## Bulk and flux coefficients in a reacting swarm

An electron swarm that loses or gains electrons has two drift velocities. One is the mean velocity of the electrons present, the other the velocity of the swarm's centre. They differ when the net source of electrons has a nonzero first moment about the swarm's centre. The same distinction holds for diffusion. Both differences are derived below from continuity and then evaluated in closed form for a model gas with attachment.

### Premises and conventions

1. The electric field is uniform and points along $-x$, so the force on an electron is $eE>0$ along $+x$. All quantities depend on position through $x$ alone, and the diffusion coefficients are longitudinal ones.
2. The electrons are dilute. Their distribution $f(x,\mathbf v,t)$ obeys a linear kinetic equation whose coefficients depend on neither $x$ nor $t$.
3. An electron of velocity $\mathbf v$ has the net reaction frequency $\nu_{\rm net}(v)$, the ionisation frequency minus the attachment frequency.
4. The swarm is in the hydrodynamic regime: $f$ depends on $x$ and $t$ through the density $n(x,t)$ and its gradients,
$$f(x,\mathbf v,t)=\sum_{j\ge 0}h_j(\mathbf v)\,\partial_x^j n(x,t).$$
5. The density and its derivatives fall off faster than any power of $x$ at large $|x|$, and the series may be integrated term by term.

Since $\int f\,d^3v=n$ for every density profile, the expansion functions satisfy
$$\int h_0\,d^3v=1,\qquad \int h_j\,d^3v=0\quad(j\ge1).$$

### Flux coefficients and source coefficients

The particle flux is $\Gamma=\int v_x f\,d^3v$. Inserting the expansion gives
$$\Gamma=W_F\,n-D_F\,\partial_x n+\dots,\qquad W_F=\int v_x h_0\,d^3v,\quad D_F=-\int v_x h_1\,d^3v .$$
These are the flux drift velocity and the flux diffusion coefficient.

The net source is $S=\int \nu_{\rm net}f\,d^3v$. The same expansion gives
$$S=R\,n-S_1\,\partial_x n+S_2\,\partial_x^2 n+\dots,$$
$$R=\int\nu_{\rm net}h_0\,d^3v,\quad S_1=-\int\nu_{\rm net}h_1\,d^3v,\quad S_2=\int\nu_{\rm net}h_2\,d^3v .$$
The source must be carried to second order because the divergence of the flux raises the order of each flux term by one. The term $D_F\,\partial_xn$ in the flux and the term $S_2\,\partial_x^2n$ in the source thus enter continuity at the same order.

### Continuity

Integrating the kinetic equation over velocity gives $\partial_t n+\partial_x\Gamma=S$. With the two expansions,
$$\partial_t n=R\,n-S_1\partial_xn+S_2\partial_x^2n-W_F\partial_xn+D_F\partial_x^2n+\dots$$
Collecting equal derivatives yields
$$\partial_t n=R\,n-W_B\,\partial_xn+D_B\,\partial_x^2n+\sum_{j\ge3}c_j\,\partial_x^jn,$$
$$\boxed{W_B=W_F+S_1,\qquad D_B=D_F+S_2.}$$
The constants $c_j$ collect the higher terms. $W_B$ and $D_B$ are the bulk coefficients.

### What the bulk coefficients describe

Let $N_e=\int n\,dx$ be the number of electrons per unit transverse area, $X=\langle x\rangle$ the centroid and $\sigma^2=\langle x^2\rangle-X^2$ the variance, with averages weighted by $n/N_e$. Integration by parts gives
$$\int x^m\,\partial_x^jn\,dx=\begin{cases}(-1)^j\dfrac{m!}{(m-j)!}\displaystyle\int x^{m-j}n\,dx,& j\le m,\\ 0,& j>m.\end{cases}$$
The terms with $j\ge3$ therefore drop out of the moments $m=0,1,2$, which obey
$$\dot N_e=RN_e,$$
$$\frac{d}{dt}(N_eX)=RN_eX+W_BN_e,$$
$$\frac{d}{dt}(N_e\langle x^2\rangle)=RN_e\langle x^2\rangle+2W_BN_eX+2D_BN_e.$$
Using the first equation in the second gives $\dot X=W_B$. Using it in the third gives $d\langle x^2\rangle/dt=2W_BX+2D_B$. Subtracting $d(X^2)/dt=2XW_B$ leaves
$$\dot X=W_B,\qquad \frac{d\sigma^2}{dt}=2D_B .$$
A measurement of the centroid and the width as functions of time thus yields the bulk coefficients.

The flux drift velocity has another meaning. Integrating $\Gamma$ over $x$ removes all gradient terms, so
$$\frac1{N_e}\int\Gamma\,dx=W_F,$$
the mean velocity of the electrons present. The differences between the two sets follow from moments of the source about the centroid:
$$S_1=\frac1{N_e}\int(x-X)\,S\,dx,\qquad S_2=\frac1{2N_e}\int\left[(x-X)^2-\sigma^2\right]S\,dx .$$
In the first integral, the $R$ term vanishes by the definition of $X$, and the $S_1$ term gives $S_1N_e$ by parts. In the second, the $R$ term vanishes by the definition of $\sigma^2$, the $S_1$ term is proportional to $\int(x-X)n\,dx=0$, and the $S_2$ term gives $2S_2N_e$ before the prefactor. If electrons are lost preferentially ahead of the centroid, $S_1$ is negative and the centroid moves more slowly than the electrons do on average.

### Reaction frequency independent of energy

If $\nu_{\rm net}=\nu_0$ for all electrons, the normalisation of the $h_j$ gives
$$R=\nu_0,\qquad S_1=-\nu_0\int h_1\,d^3v=0,\qquad S_2=\nu_0\int h_2\,d^3v=0 .$$
Then $W_B=W_F$ and $D_B=D_F$. The source term $S=\nu_0n$ changes the density at the same relative rate everywhere.

### A solvable model with attachment

To evaluate $S_1$ and $S_2$, take a gas with attachment and no ionisation. With $\varepsilon=mv^2/2$, where $m$ is the electron mass, let the attachment frequency be
$$\nu_a(\varepsilon)=\alpha+\beta\varepsilon,\qquad \alpha\ge0,\ \beta>0,\qquad \nu_{\rm net}=-\nu_a .$$
The distribution is truncated after its first anisotropic term, $f=f_0+(v_x/v)f_1$. The anisotropic part is taken as quasi-steady, with a constant total momentum-loss frequency $\nu$:
$$\nu f_1=-v\,\partial_xf_0-\frac{eE}{m}\,\partial_vf_0 .$$
Energy exchange with gas at temperature $T$ is modelled by a constant relaxation frequency $\nu_\varepsilon$. With $\theta_g=k_BT$, the angular average of the kinetic equation is
$$\partial_tf_0=-\frac v3\partial_xf_1-\frac{eE}{3mv^2}\partial_v(v^2f_1)+\frac{\nu_\varepsilon}{2v^2}\partial_v\!\left[v^3f_0+\frac{\theta_g}{m}v^2\partial_vf_0\right]-\nu_af_0 .$$

The transport coefficients do not depend on the density profile, so they can be read from a convenient one. For $n\propto e^{sx+\lambda t}$ each gradient becomes a factor, $\partial_x^jn=s^jn$, and the coefficients are those of a power series in $s$. This profile serves to find the coefficients; localised swarms then obey the continuity equation derived above.

Try
$$f_0\propto e^{sx+\lambda t}\,e^{-\varepsilon/\theta},$$
where $\theta$ depends on $s$. Define $b=1/(m\nu)$ and $q=eE/\theta-s$. Since $\partial_vf_0=-(mv/\theta)f_0$, the anisotropic part is $f_1=(v/\nu)\,q\,f_0$. With $v^{-2}\partial_v(v^3f_0)=(3-2\varepsilon/\theta)f_0$, division of the kinetic equation by $f_0$ gives
$$\lambda=-\frac{2b\varepsilon}{3}sq-\frac{b\,eE}{3}q\left(3-\frac{2\varepsilon}{\theta}\right)+\frac{\nu_\varepsilon}{2}\left(1-\frac{\theta_g}{\theta}\right)\left(3-\frac{2\varepsilon}{\theta}\right)-\alpha-\beta\varepsilon .$$
The right side is linear in $\varepsilon$. The trial form is a solution if the constant terms equal $\lambda$ and the coefficient of $\varepsilon$ vanishes:
$$\lambda=-b\,eE\,q+\frac32\nu_\varepsilon\left(1-\frac{\theta_g}{\theta}\right)-\alpha,$$
$$\frac{2b}{3}(eE-s\theta)^2=\nu_\varepsilon(\theta-\theta_g)+\beta\theta^2 .$$
The second condition has been multiplied by $\theta^2$. It fixes $\theta(s)$.

**Flux and source.** The factor $e^{-\varepsilon/\theta}$ has mean energy $3\theta/2$, hence $\langle v^2\rangle=3\theta/m$. The flux per electron is
$$\frac{\Gamma}{n}=\frac{1}{3n}\int vf_1\,d^3v=\frac{q}{3\nu}\,\frac{3\theta}{m}=b\,(eE-s\theta),$$
and the source per electron is
$$\frac Sn=-\alpha-\frac32\beta\theta .$$

**Expansion.** Write $\theta=\theta_0+\theta_1s+\theta_2s^2+\dots$ and compare with $\Gamma/n=W_F-D_Fs+\dots$ and $S/n=R-S_1s+S_2s^2+\dots$. This gives
$$W_F=b\,eE,\qquad D_F=b\,\theta_0,$$
$$R=-\alpha-\tfrac32\beta\theta_0,\qquad S_1=\tfrac32\beta\theta_1,\qquad S_2=-\tfrac32\beta\theta_2 .$$

At order $s^0$ the condition on $\theta$ is a quadratic equation. A normalisable distribution requires its positive root,
$$\theta_0=\frac{-\nu_\varepsilon+\sqrt{\nu_\varepsilon^2+4\beta\left(\nu_\varepsilon\theta_g+\frac23W_F\,eE\right)}}{2\beta}.$$
Set $G=\nu_\varepsilon+2\beta\theta_0$. At order $s^1$,
$$-\frac43W_F\theta_0=G\theta_1\quad\Longrightarrow\quad \theta_1=-\frac{4W_F\theta_0}{3G}.$$
At order $s^2$,
$$\frac{2b}{3}\theta_0^2-\frac43W_F\theta_1=G\theta_2+\beta\theta_1^2 .$$
From the first-order result, $-\frac43W_F=G\theta_1/\theta_0$. Therefore
$$G\theta_2=\frac23D_F\theta_0+\theta_1^2\left(\frac{G}{\theta_0}-\beta\right)=\frac23D_F\theta_0+\left(\frac{4W_F}{3G}\right)^2\theta_0\left(\nu_\varepsilon+\beta\theta_0\right).$$

**Result for the model.** Substitution gives
$$S_1=-\frac{2\beta\theta_0}{G}W_F,\qquad W_B=\frac{\nu_\varepsilon}{\nu_\varepsilon+2\beta\theta_0}\,W_F,$$
$$S_2=-\frac{\beta\theta_0}{G}\left[D_F+\frac{8W_F^2}{3G^2}\left(\nu_\varepsilon+\beta\theta_0\right)\right],\qquad D_B=D_F+S_2 .$$
Both corrections are negative for $\beta>0$ and vanish as $\beta\to0$, in agreement with the general statement about energy-independent reactions.

The sign of $S_1$ follows from the energy profile. To first order in the gradient, the local mean energy is $\frac32(\theta_0+\theta_1\,\partial_xn/n)$. For a Gaussian swarm $\partial_xn/n=-(x-X)/\sigma^2$. Since $\theta_1<0$, the mean energy rises towards the front. An attachment frequency that grows with energy then removes electrons there preferentially, and the centroid lags.

### Numerical illustration: low field with attachment

The formulas are now evaluated for a hypothetical attaching gas. Its rates are assumed, so the results belong to the model. The gas is ideal, at $T=$ 300 K and pressure 10000 Pa, so its number density is $N=p/(k_BT)=$ 2.41 × 10²⁴ m$^{-3}$. The reduced field is $E/N=$ 3 × 10⁻²¹ V m$^2$, which gives $E=$ 7240 V/m.

The assumed model parameters are:

- momentum-loss rate coefficient $\nu/N=$ 3 × 10⁻¹⁴ m$^3$/s, so $\nu=$ 7.24 × 10¹⁰ s$^{-1}$
- energy-relaxation rate coefficient $\nu_\varepsilon/N=$ 8 × 10⁻¹⁷ m$^3$/s, so $\nu_\varepsilon=$ 1.93 × 10⁸ s$^{-1}$
- attachment parameters $\alpha=$ 4 × 10⁶ s$^{-1}$ and $\beta=$ 3 × 10⁷ s$^{-1}$ eV$^{-1}$

The quadratic equation gives $\theta_0=$ 0.436 eV, a mean energy of 0.654 eV in a uniform swarm. The net reaction frequency is $R=$ −2.36 × 10⁷ s$^{-1}$. The remaining formulas give:

| Quantity | Flux value | Source correction | Bulk value |
|---|---:|---:|---:|
| Drift velocity (m/s) | 1.76 × 10⁴ | −2100 | 1.55 × 10⁴ |
| Longitudinal diffusion coefficient (m$^2$/s) | 1.06 | −0.274 | 0.785 |

The bulk drift velocity is 11.9 percent below the flux value, and the bulk diffusion coefficient is 25.9 percent below its flux counterpart.

Both ratios of bulk to flux coefficient fall from near 1 as the attachment slope $\beta$ grows, and the diffusion ratio lies below the drift ratio throughout the plotted range. The curves are drawn for $T=$ 300 K, $p=$ 10000 Pa and $E/N=$ 3 × 10⁻²¹ V m$^2$, with $\nu/N=$ 3 × 10⁻¹⁴ m$^3$/s and $\nu_\varepsilon/N=$ 8 × 10⁻¹⁷ m$^3$/s held fixed. The vertical line marks the assumed $\beta=$ 3 × 10⁷ s$^{-1}$ eV$^{-1}$ of the example.

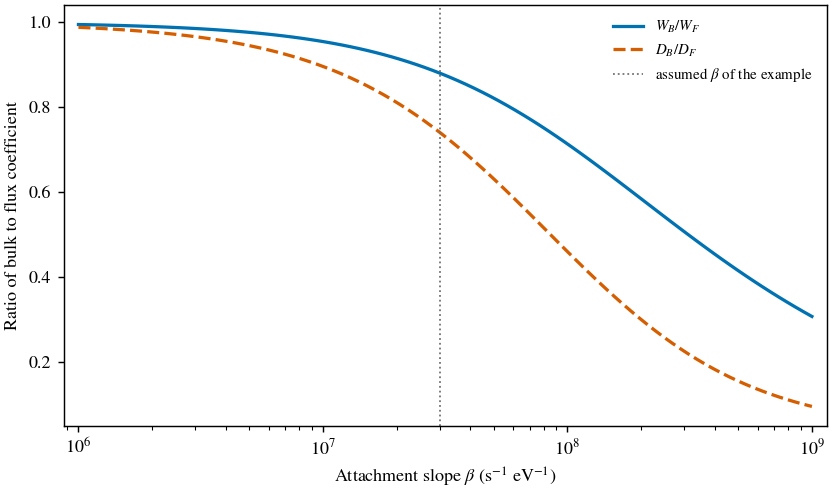

Over 100 ns in the hydrodynamic regime, the centroid advances by $W_Bt=$ 1.55 mm. The flux drift velocity multiplied by the same time gives 1.76 mm. The fraction of electrons that survives this interval is $e^{Rt}=$ 0.0942. The difference between the two distances, 0.210 mm, is the accumulated shift of the centroid caused by preferential attachment at the front.